\section*{Kinetic energy of three-electron $S$ states in interparticle coordinates}

\subsection*{1. Premises and notation}

Three electrons with position vectors $\mathbf r_1,\mathbf r_2,\mathbf r_3$ move about a nucleus of charge $Z$ held fixed at the origin. The treatment is nonrelativistic and uses atomic units, with lengths in bohr and energies in hartree. The Hamiltonian is
\begin{equation}
H=T-\sum_{i}\frac{Z}{r_i}+\sum_{i<j}\frac{1}{r_{ij}},\qquad
T=-\frac12\sum_{i}\nabla_i^2 ,
\label{eq:H}
\end{equation}
where $r_i=|\mathbf r_i|$, $r_{ij}=r_{ji}=|\mathbf r_i-\mathbf r_j|$, and the indices $i,j,k$ run from 1 to 3. The six distances $r_1,r_2,r_3,r_{12},r_{13},r_{23}$ are the edges of a tetrahedron whose corners are the nucleus and the three electrons.

Since $H$ contains no spin, it acts separately on the spatial function $\psi(\mathbf r_1,\mathbf r_2,\mathbf r_3)$ that multiplies each product of one-electron spin functions. We make three assumptions about $\psi$.

\begin{itemize}
\item[(P1)] It has total orbital angular momentum $L=0$: it is unchanged when the three position vectors are rotated together.
\item[(P2)] It has even parity: it is unchanged when the three position vectors are reversed together.
\item[(P3)] Written as a function of the six distances, as Section 2 shows it can be, it has continuous second partial derivatives in a neighbourhood of the point considered.
\end{itemize}

We shall express $T\psi$ through derivatives with respect to the distances, at configurations where none of them vanishes.

\subsection*{2. Reduction to six variables}

\paragraph{Predict.} A rotation has three parameters, and nine Cartesian coordinates less three leave six. Is (P1) enough to make $\psi$ a function of the six distances? Try the triple product $\mathbf r_1\cdot(\mathbf r_2\times\mathbf r_3)$ before reading on.

\paragraph{Answer.} It is not enough. The triple product is unchanged by rotations, so it satisfies (P1). Under inversion it changes sign while all six distances keep their values, so it is no function of them. Premise (P2) excludes this case, and the two premises together suffice, as follows.

Expanding $|\mathbf r_i-\mathbf r_j|^2$ shows that the distances fix all scalar products:
\begin{equation}
G_{ii}=\mathbf r_i\cdot\mathbf r_i=r_i^2,\qquad
G_{ij}=\mathbf r_i\cdot\mathbf r_j=\tfrac12\left(r_i^2+r_j^2-r_{ij}^2\right)\quad(i\ne j).
\label{eq:gram}
\end{equation}
Take two configurations, $\mathbf r_i$ and $\mathbf r_i'$, with the same six distances. For any real numbers $\lambda_i$,
\begin{equation}
\Bigl|\sum_i\lambda_i\mathbf r_i\Bigr|^2=\sum_{i,j}\lambda_i\lambda_jG_{ij}=\Bigl|\sum_i\lambda_i\mathbf r_i'\Bigr|^2 .
\end{equation}
The linear map that sends each $\mathbf r_i$ to $\mathbf r_i'$ is therefore well defined on the space spanned by the $\mathbf r_i$, and it preserves lengths. If that space has fewer than three dimensions, we extend the map by sending an orthonormal basis of its orthogonal complement to one of the complement of its image. The result is an orthogonal transformation, which is a rotation or a rotation combined with inversion. By (P1) and (P2), $\psi$ has the same value at both configurations. Hence
\begin{equation}
\psi(\mathbf r_1,\mathbf r_2,\mathbf r_3)=F(r_1,r_2,r_3,r_{12},r_{13},r_{23}).
\label{eq:F}
\end{equation}

Linearly independent position vectors give a positive definite matrix $G$, and every positive definite $G$ arises from such vectors, by Cholesky factorisation. These matrices form an open set in the six-dimensional space of symmetric $3\times3$ matrices. Near such a configuration each distance can therefore be varied with the other five held fixed. This is the meaning of the symbols
\begin{equation}
\partial_i=\frac{\partial}{\partial r_i},\qquad
\partial_{ij}=\partial_{ji}=\frac{\partial}{\partial r_{ij}} .
\end{equation}
In every operator below, the coefficients stand to the left of the derivatives and are not differentiated.

\subsection*{3. The chain rule}

Call the six distances $q_\mu$, with $\mu=1,\dots,6$, and write $F_\mu=\partial F/\partial q_\mu$ and $F_{\mu\nu}=\partial^2F/\partial q_\mu\partial q_\nu$. The chain rule gives
\begin{equation}
\nabla_i\psi=\sum_\mu F_\mu\,\nabla_iq_\mu .
\label{eq:grad}
\end{equation}

\paragraph{Predict.} Take the divergence of Eq.~\eqref{eq:grad}. Which geometric quantities multiply the first derivatives of $F$, and which multiply the second derivatives?

\paragraph{Answer.} Each term is a scalar times a vector, so the product rule gives
\begin{equation}
\nabla_i\cdot(F_\mu\nabla_iq_\mu)=F_\mu\nabla_i^2q_\mu+\nabla_iF_\mu\cdot\nabla_iq_\mu .
\end{equation}
The function $F_\mu$ again depends on position through the six distances, so $\nabla_iF_\mu=\sum_\nu F_{\mu\nu}\nabla_iq_\nu$. Therefore
\begin{equation}
\nabla_i^2\psi=\sum_\mu(\nabla_i^2q_\mu)\,F_\mu+\sum_{\mu,\nu}(\nabla_iq_\mu\cdot\nabla_iq_\nu)\,F_{\mu\nu}.
\label{eq:chain}
\end{equation}
First derivatives are multiplied by Laplacians of distances, and second derivatives by scalar products of their gradients. By (P3), $F_{\mu\nu}=F_{\nu\mu}$, so each pair of different distances contributes two equal terms to the double sum.

\subsection*{4. Gradient and Laplacian of a distance}

Let $\rho=|\mathbf r-\mathbf b|$ be the distance from a moving point $\mathbf r=(x,y,z)$ to a fixed point $\mathbf b$. Differentiating $\rho^2=(x-b_x)^2+(y-b_y)^2+(z-b_z)^2$ gives, for $\rho\ne0$,
\begin{equation}
\frac{\partial\rho}{\partial x}=\frac{x-b_x}{\rho},\qquad
\frac{\partial^2\rho}{\partial x^2}=\frac1\rho-\frac{(x-b_x)^2}{\rho^3},
\end{equation}
and likewise for $y$ and $z$. The three second derivatives add up to $3/\rho-\rho^2/\rho^3$, so
\begin{equation}
\nabla\rho=\frac{\mathbf r-\mathbf b}{\rho},\qquad \nabla^2\rho=\frac2\rho .
\label{eq:rho}
\end{equation}

\paragraph{Predict.} Apply this to $r_{12}$, moving first electron 1 and then electron 2. Does the gradient change sign? Does the Laplacian?

\paragraph{Answer.} The gradient changes sign, because it is the unit vector pointing from the fixed particle to the moving one. The Laplacian depends on the distance and not on the direction, so it keeps its value. Define
\begin{equation}
\mathbf n_i=\frac{\mathbf r_i}{r_i},\qquad
\mathbf n_{ij}=\frac{\mathbf r_i-\mathbf r_j}{r_{ij}}=-\mathbf n_{ji}.
\end{equation}
Equation~\eqref{eq:rho}, with $\mathbf b=\mathbf 0$ and with $\mathbf b=\mathbf r_j$, then gives
\begin{equation}
\nabla_ir_i=\mathbf n_i,\qquad \nabla_i^2r_i=\frac{2}{r_i},\qquad
\nabla_ir_{ij}=\mathbf n_{ij},\qquad \nabla_i^2r_{ij}=\frac{2}{r_{ij}} .
\label{eq:derivs}
\end{equation}
If $j$ and $k$ are the two electrons other than $i$, the distances $r_j$, $r_k$ and $r_{jk}$ do not contain $\mathbf r_i$, and their derivatives with respect to it vanish. Thus $\nabla_i^2$ involves the three edges of the tetrahedron that meet at electron $i$.

\subsection*{5. Scalar products of the gradients}

The gradients in Eq.~\eqref{eq:derivs} are unit vectors, so their squares equal 1. Two kinds of product between different gradients remain, $\mathbf n_i\cdot\mathbf n_{ij}$ and $\mathbf n_{ij}\cdot\mathbf n_{ik}$.

\paragraph{Predict.} Each is the cosine of an angle in one face of the tetrahedron. Express both through distances. Which squared distance enters with a minus sign?

\paragraph{Answer.} It is the square of the side opposite the angle. For the first product, square the identity $\mathbf r_j=\mathbf r_i-(\mathbf r_i-\mathbf r_j)$:
\begin{equation}
r_j^2=r_i^2+r_{ij}^2-2r_ir_{ij}\,\mathbf n_i\cdot\mathbf n_{ij}.
\end{equation}
Solving for the scalar product gives
\begin{equation}
c_{ij}\equiv\mathbf n_i\cdot\mathbf n_{ij}=\frac{r_i^2+r_{ij}^2-r_j^2}{2r_ir_{ij}} .
\label{eq:c}
\end{equation}
This is the cosine of the angle at electron $i$ in the triangle formed by the nucleus and electrons $i$ and $j$. The order of the indices matters, since $c_{ji}$ belongs to the angle at electron $j$.

For the second product, square $\mathbf r_j-\mathbf r_k=(\mathbf r_i-\mathbf r_k)-(\mathbf r_i-\mathbf r_j)$:
\begin{equation}
r_{jk}^2=r_{ij}^2+r_{ik}^2-2r_{ij}r_{ik}\,\mathbf n_{ij}\cdot\mathbf n_{ik}.
\end{equation}
Hence
\begin{equation}
d_i\equiv\mathbf n_{ij}\cdot\mathbf n_{ik}=\frac{r_{ij}^2+r_{ik}^2-r_{jk}^2}{2r_{ij}r_{ik}} .
\label{eq:d}
\end{equation}
This is the cosine of the angle at electron $i$ in the triangle of the three electrons. It is symmetric in $j$ and $k$, so one index labels it. As scalar products of unit vectors, both kinds of coefficient obey $|c_{ij}|\le1$ and $|d_i|\le1$.

\subsection*{6. The Laplacian of one electron}

\paragraph{Predict.} Assemble $\nabla_1^2\psi$ from Eq.~\eqref{eq:chain}. How many mixed derivatives occur, and what factor accompanies each cosine?

\paragraph{Answer.} The three edges $r_1,r_{12},r_{13}$ form three pairs. Each pair occurs twice in the double sum, so each cosine carries a factor 2. Each single edge supplies a second derivative with coefficient 1 and a first derivative with coefficient 2 divided by its length:
\begin{equation}
\begin{aligned}
\nabla_1^2\psi={}&\Bigl(\partial_1^2+\frac{2}{r_1}\partial_1\Bigr)F
+\Bigl(\partial_{12}^2+\frac{2}{r_{12}}\partial_{12}\Bigr)F
+\Bigl(\partial_{13}^2+\frac{2}{r_{13}}\partial_{13}\Bigr)F\\
&+2c_{12}\,\partial_1\partial_{12}F+2c_{13}\,\partial_1\partial_{13}F+2d_1\,\partial_{12}\partial_{13}F .
\end{aligned}
\label{eq:lap1}
\end{equation}
The steps that led here hold for any electron, so $\nabla_2^2\psi$ and $\nabla_3^2\psi$ follow by relabelling.

\subsection*{7. Summing over the electrons}

\paragraph{Predict.} Add the three Laplacians and multiply by $-\tfrac12$. Which kinds of term keep the factor $\tfrac12$, and which lose it?

\paragraph{Answer.} Count how often each term appears.

\begin{itemize}
\item The operator $\partial_i^2+(2/r_i)\partial_i$ appears once, in $\nabla_i^2$. Its coefficient in $T$ is $-\tfrac12$.
\item The operator $\partial_{ij}^2+(2/r_{ij})\partial_{ij}$ appears in both $\nabla_i^2$ and $\nabla_j^2$. Its coefficient is $-1$, with each unordered pair counted once.
\item The derivative $\partial_i\partial_{ij}$ appears once, in $\nabla_i^2$, multiplied by $2c_{ij}$. Its coefficient is $-c_{ij}$, and there are six ordered pairs $(i,j)$.
\item The derivative $\partial_{ij}\partial_{ik}$ appears once, in the Laplacian of the shared electron $i$, multiplied by $2d_i$. Its coefficient is $-d_i$, and there are three such terms.
\end{itemize}

The kinetic energy operator acting on $F$ is therefore
\begin{equation}
\boxed{\begin{aligned}
T={}&-\frac12\sum_i\left(\frac{\partial^2}{\partial r_i^2}+\frac{2}{r_i}\frac{\partial}{\partial r_i}\right)\\
&-\sum_{i<j}\left(\frac{\partial^2}{\partial r_{ij}^2}+\frac{2}{r_{ij}}\frac{\partial}{\partial r_{ij}}\right)\\
&-\sum_{i\ne j}\frac{r_i^2+r_{ij}^2-r_j^2}{2r_ir_{ij}}\,\frac{\partial^2}{\partial r_i\,\partial r_{ij}}\\
&-\sum_i\sum_{\substack{j<k\\ j,k\ne i}}\frac{r_{ij}^2+r_{ik}^2-r_{jk}^2}{2r_{ij}r_{ik}}\,\frac{\partial^2}{\partial r_{ij}\,\partial r_{ik}} .
\end{aligned}}
\label{eq:T}
\end{equation}
We call its four lines $T_1,T_2,T_3,T_4$. The result holds for a fixed nucleus and for functions obeying (P1)--(P3), wherever all six distances are nonzero. No permutation symmetry was used, so it applies to doublet and quartet states alike. All its coefficients are functions of the distances, so $T\psi$ is again an even function with $L=0$.

\paragraph{Predict.} Six distances form 15 pairs, but Eq.~\eqref{eq:T} contains nine mixed derivatives. Which six are missing, and why?

\paragraph{Answer.} By Eq.~\eqref{eq:chain}, a mixed derivative needs two edges that meet at an electron. The three pairs $(r_i,r_{jk})$ are opposite edges and do not meet. The three pairs $(r_i,r_j)$ meet at the nucleus, which is fixed and contributes no Laplacian to $T$.

\subsection*{8. Three checks by hand}

\paragraph{Predict.} What is $T$ applied to $\mathbf r_1\cdot\mathbf r_2$? Which coefficients of Eq.~\eqref{eq:T} does this function test?

\paragraph{Answer.} The function is linear in each Cartesian coordinate, so the result is zero. In distances it is $\tfrac12(r_1^2+r_2^2-r_{12}^2)$, whose mixed derivatives vanish. The operator $\partial_q^2+(2/q)\partial_q$ turns $q^2$ into 6. Thus $T_1$ gives $-\tfrac12(3+3)=-3$ and $T_2$ gives $+3$. Their cancellation tests the relative weight of the first two lines.

To test the third line, take $F=r_1^2r_{12}^2$, for which $\partial_1\partial_{12}F=4r_1r_{12}$. Equation~\eqref{eq:T} gives
\begin{equation}
T\,r_1^2r_{12}^2=-3r_{12}^2-6r_1^2-2\left(r_1^2+r_{12}^2-r_2^2\right).
\label{eq:check2}
\end{equation}
In Cartesian coordinates the product rule gives $\nabla_1^2\psi=6r_{12}^2+6r_1^2+8\,\mathbf r_1\cdot(\mathbf r_1-\mathbf r_2)$, together with $\nabla_2^2\psi=6r_1^2$ and $\nabla_3^2\psi=0$. Adding these, multiplying by $-\tfrac12$ and using Eq.~\eqref{eq:c} reproduces Eq.~\eqref{eq:check2}.

To test the fourth line, take $F=r_{12}^2r_{13}^2$. Equation~\eqref{eq:T} gives
\begin{equation}
T\,r_{12}^2r_{13}^2=-6\left(r_{12}^2+r_{13}^2\right)-2\left(r_{12}^2+r_{13}^2-r_{23}^2\right).
\end{equation}
The three Cartesian Laplacians add up to $12(r_{12}^2+r_{13}^2)+8(\mathbf r_1-\mathbf r_2)\cdot(\mathbf r_1-\mathbf r_3)$. Multiplication by $-\tfrac12$ and Eq.~\eqref{eq:d} lead to the same expression.

\subsection*{9. A consequence: the cusp conditions}

Suppose now that (P3) also holds at a point where one distance is zero and the other five are not. Then $F$ and its first and second derivatives stay bounded as that point is approached.

\paragraph{Predict.} Let $r_{12}\to0$. Several coefficients in Eq.~\eqref{eq:T} have $r_{12}$ in the denominator. Which of them can balance the repulsion $1/r_{12}$?

\paragraph{Answer.} The coefficients in $T_3$ and $T_4$ are cosines and stay bounded. The one unbounded coefficient is the $2/r_{12}$ in $T_2$, so
\begin{equation}
HF=\frac{F-2\,\partial_{12}F}{r_{12}}+\text{bounded terms}.
\end{equation}
In the limit $r_1\to0$ the same argument selects the first-derivative term of $T_1$:
\begin{equation}
HF=-\frac{\partial_1F+ZF}{r_1}+\text{bounded terms}.
\end{equation}
For an eigenfunction, $HF=EF$ is bounded, so each numerator must vanish in its limit. Relabelling the electrons gives the cusp conditions
\begin{equation}
\partial_{ij}F=\tfrac12F\quad\text{at }r_{ij}=0,\qquad
\partial_iF=-ZF\quad\text{at }r_i=0 .
\label{eq:cusp}
\end{equation}
The factor $\tfrac12$ in the first condition arises because both electrons of the pair contribute a Laplacian.

\subsection*{10. Illustration: a model function for the lithium $1s^23s$ state}

For the excited state $1s^23s\;{}^2S$ of lithium ($Z=3$) we take a trial function built from the unnormalised hydrogenic orbitals
\begin{equation}
\phi(r)=e^{-\zeta r},\qquad
\chi(r)=\Bigl(1-\frac{2\eta r}{3}+\frac{2\eta^2r^2}{27}\Bigr)e^{-\eta r/3}.
\end{equation}
The $3s$ orbital $\chi$ has two radial nodes, at $\eta r=(9\pm3\sqrt3)/2$. Form the Slater determinant in which $\phi$ is occupied with both spins and $\chi$ with spin up. It has spin projection $\tfrac12$, and the spin-raising operator annihilates it by making two columns equal, so it is a doublet. Apart from normalisation, its component with electrons 1 and 3 up and electron 2 down is
\begin{equation}
D=\bigl[\phi(r_1)\chi(r_3)-\chi(r_1)\phi(r_3)\bigr]\phi(r_2).
\end{equation}
Multiplying the determinant by a spin-free factor symmetric in the electrons preserves both its antisymmetry and its spin. We choose the factor so that this component becomes
\begin{equation}
F=D\,\exp\Bigl[\sum_{i<j}u(r_{ij})\Bigr],\qquad u(r)=\frac{r}{2(1+\beta r)},
\label{eq:model}
\end{equation}
with $\beta>0$. This function obeys (P1)--(P3). The derivatives of $u$ are
\begin{equation}
u'=\frac{1}{2(1+\beta r)^2},\qquad u''=-\frac{\beta}{(1+\beta r)^3},\qquad
u''+\frac{2u'}{r}=\frac{1}{r(1+\beta r)^3}.
\label{eq:u}
\end{equation}
Write $u'_{ij}=u'(r_{ij})$. Since $\partial_{ij}F=u'_{ij}F$ and $u'(0)=\tfrac12$, the model satisfies the first condition of Eq.~\eqref{eq:cusp}.

We evaluate the local kinetic energy $t=TF/F=t_1+t_2+t_3+t_4$, where $t_n=T_nF/F$, at a point where $D$, $\chi(r_1)$ and $\chi(r_3)$ are nonzero. Differentiating the orbitals gives $-\tfrac12\nabla^2\phi=\kappa_\phi\phi$, $-\tfrac12\nabla^2\chi=\kappa_\chi\chi$, $\phi'=-\zeta\phi$ and $\chi'=\sigma\chi$, with
\begin{equation}
\kappa_\phi=\frac{\zeta}{r}-\frac{\zeta^2}{2},\qquad
\kappa_\chi=\frac{\eta}{r}-\frac{\eta^2}{18},\qquad
\sigma=-\frac{\eta}{3}+\frac{4\eta^2r-18\eta}{27-18\eta r+2\eta^2r^2}.
\end{equation}
Let $w=\phi(r_1)\phi(r_2)\chi(r_3)/D$ be the share of the first product in $D$, so that the second has the share $1-w$. The logarithmic derivatives $g_i=\partial_iF/F=\partial_iD/D$ are then
\begin{equation}
g_1=-w\zeta+(1-w)\sigma(r_1),\qquad g_2=-\zeta,\qquad g_3=w\sigma(r_3)-(1-w)\zeta .
\end{equation}

\paragraph{Predict.} Write the four contributions $t_n$. Can you fix the sign of $t_2$ without inserting numbers?

\paragraph{Answer.} The derivatives $\partial_i$ act on $D$, and the derivatives $\partial_{ij}$ act on the exponential. Hence $\partial_i\partial_{ij}F=g_iu'_{ij}F$, $\partial_{ij}\partial_{ik}F=u'_{ij}u'_{ik}F$ and $\partial_{ij}^2F=[u''(r_{ij})+(u'_{ij})^2]F$. With Eqs.~\eqref{eq:T} and \eqref{eq:u},
\begin{equation}
\begin{aligned}
t_1&=\kappa_\phi(r_2)+w\bigl[\kappa_\phi(r_1)+\kappa_\chi(r_3)\bigr]+(1-w)\bigl[\kappa_\chi(r_1)+\kappa_\phi(r_3)\bigr],\\
t_2&=-\sum_{i<j}\Bigl[\frac{1}{r_{ij}(1+\beta r_{ij})^3}+(u'_{ij})^2\Bigr],\\
t_3&=-\sum_{i<j}u'_{ij}\,\bigl(c_{ij}g_i+c_{ji}g_j\bigr),\\
t_4&=-\bigl(d_1u'_{12}u'_{13}+d_2u'_{12}u'_{23}+d_3u'_{13}u'_{23}\bigr).
\end{aligned}
\label{eq:tn}
\end{equation}
Every bracket in $t_2$ is positive, so $t_2$ is negative. The term $t_1$ is the local kinetic energy of the determinant without its correlation factor.

Take the assumed model parameters $\zeta=3$, $\eta=1$ and $\beta=0.5$, in inverse bohr. The numbers that follow belong to this model function. Place the electrons, in bohr, at
\begin{equation}
\mathbf r_1=(0.4,\,0,\,0),\qquad
\mathbf r_2=(-0.3,\,0.4,\,0),\qquad
\mathbf r_3=(1,\,2,\,2).
\end{equation}
Then $w=0.99783$, and the other ingredients, in atomic units, are as follows.

\begin{center}
\begin{tabular}{crrr}
\hline
$i$ & $r_i$ & $g_i$ & $d_i$\\
\hline
1 & $0.4000$ & $-2.9960$ & $0.1630$\\
2 & $0.5000$ & $-3.0000$ & $0.1166$\\
3 & $3.0000$ & $0.3261$ & $0.9609$\\
\hline
\end{tabular}
\qquad
\begin{tabular}{crrrr}
\hline
$ij$ & $r_{ij}$ & $u'_{ij}$ & $c_{ij}$ & $c_{ji}$\\
\hline
12 & $0.8062$ & $0.2540$ & $0.8682$ & $0.9179$\\
13 & $2.8914$ & $0.0836$ & $-0.2075$ & $0.9915$\\
23 & $2.8723$ & $0.0842$ & $-0.1741$ & $0.9864$\\
\hline
\end{tabular}
\end{center}

\paragraph{Predict.} Read off the sign of the contribution of the inner pair, electrons 1 and 2, to $t_3$. Does the correlation factor raise or lower the local kinetic energy at this point?

\paragraph{Answer.} Both $c_{12}$ and $c_{21}$ are positive, and both $g_1$ and $g_2$ are negative. The inner pair therefore contributes a positive amount, $1.3600$ hartree, which competes with the negative $t_2$. Equation~\eqref{eq:tn} gives, in hartree,
\begin{equation}
t_1=4.7684,\qquad t_2=-0.5753,\qquad t_3=1.2099,\qquad t_4=-0.0127.
\end{equation}
The term $t_3$ outweighs $t_2$ and $t_4$ together, so the correlation factor raises the local kinetic energy here, by $0.6218$ hartree. Without the mixed derivatives the change would be $t_2$, of the opposite sign. The four lines of Eq.~\eqref{eq:T} add up to
\begin{equation}
t=5.3902\ \text{hartree},
\end{equation}
and differentiating Eq.~\eqref{eq:model} directly with respect to the nine Cartesian coordinates gives the same value, $-\tfrac12\sum_i\nabla_i^2\psi/\psi=5.3902$ hartree.

The parameter $\beta$ is varied in the figure, which shows $t_2$, $t_3$, $t_4$ and their sum at the same electron positions, with $\zeta=3$ and $\eta=1$ in inverse bohr held fixed. For the smallest $\beta$ the negative terms $t_2$ and $t_4$ prevail, and the correlation factor lowers the local kinetic energy. For larger values, including the assumed $\beta=0.5$, the mixed derivatives in $t_3$ make the sum positive, until all three terms fade as the correlation factor approaches a constant.

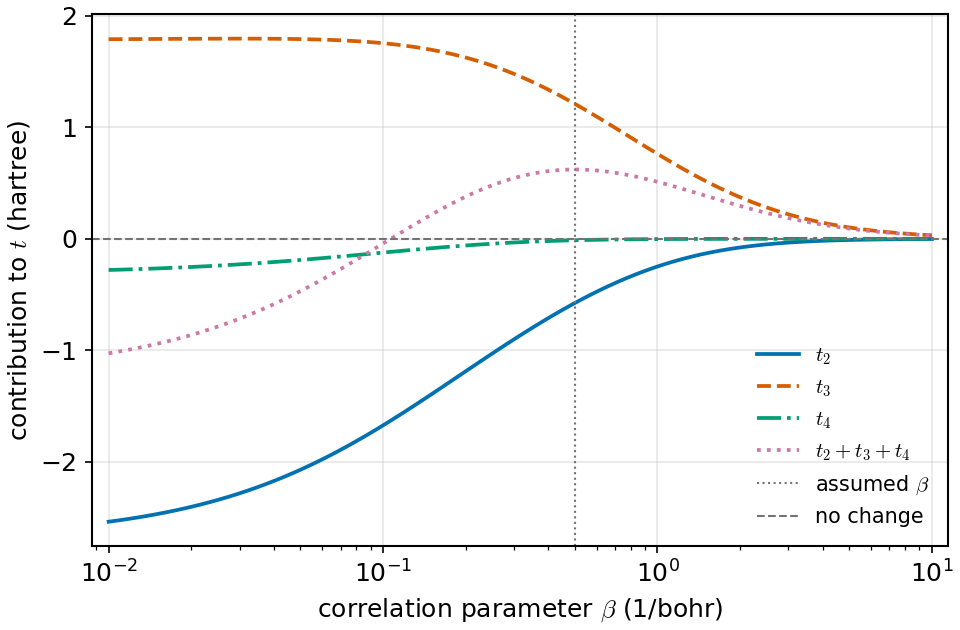

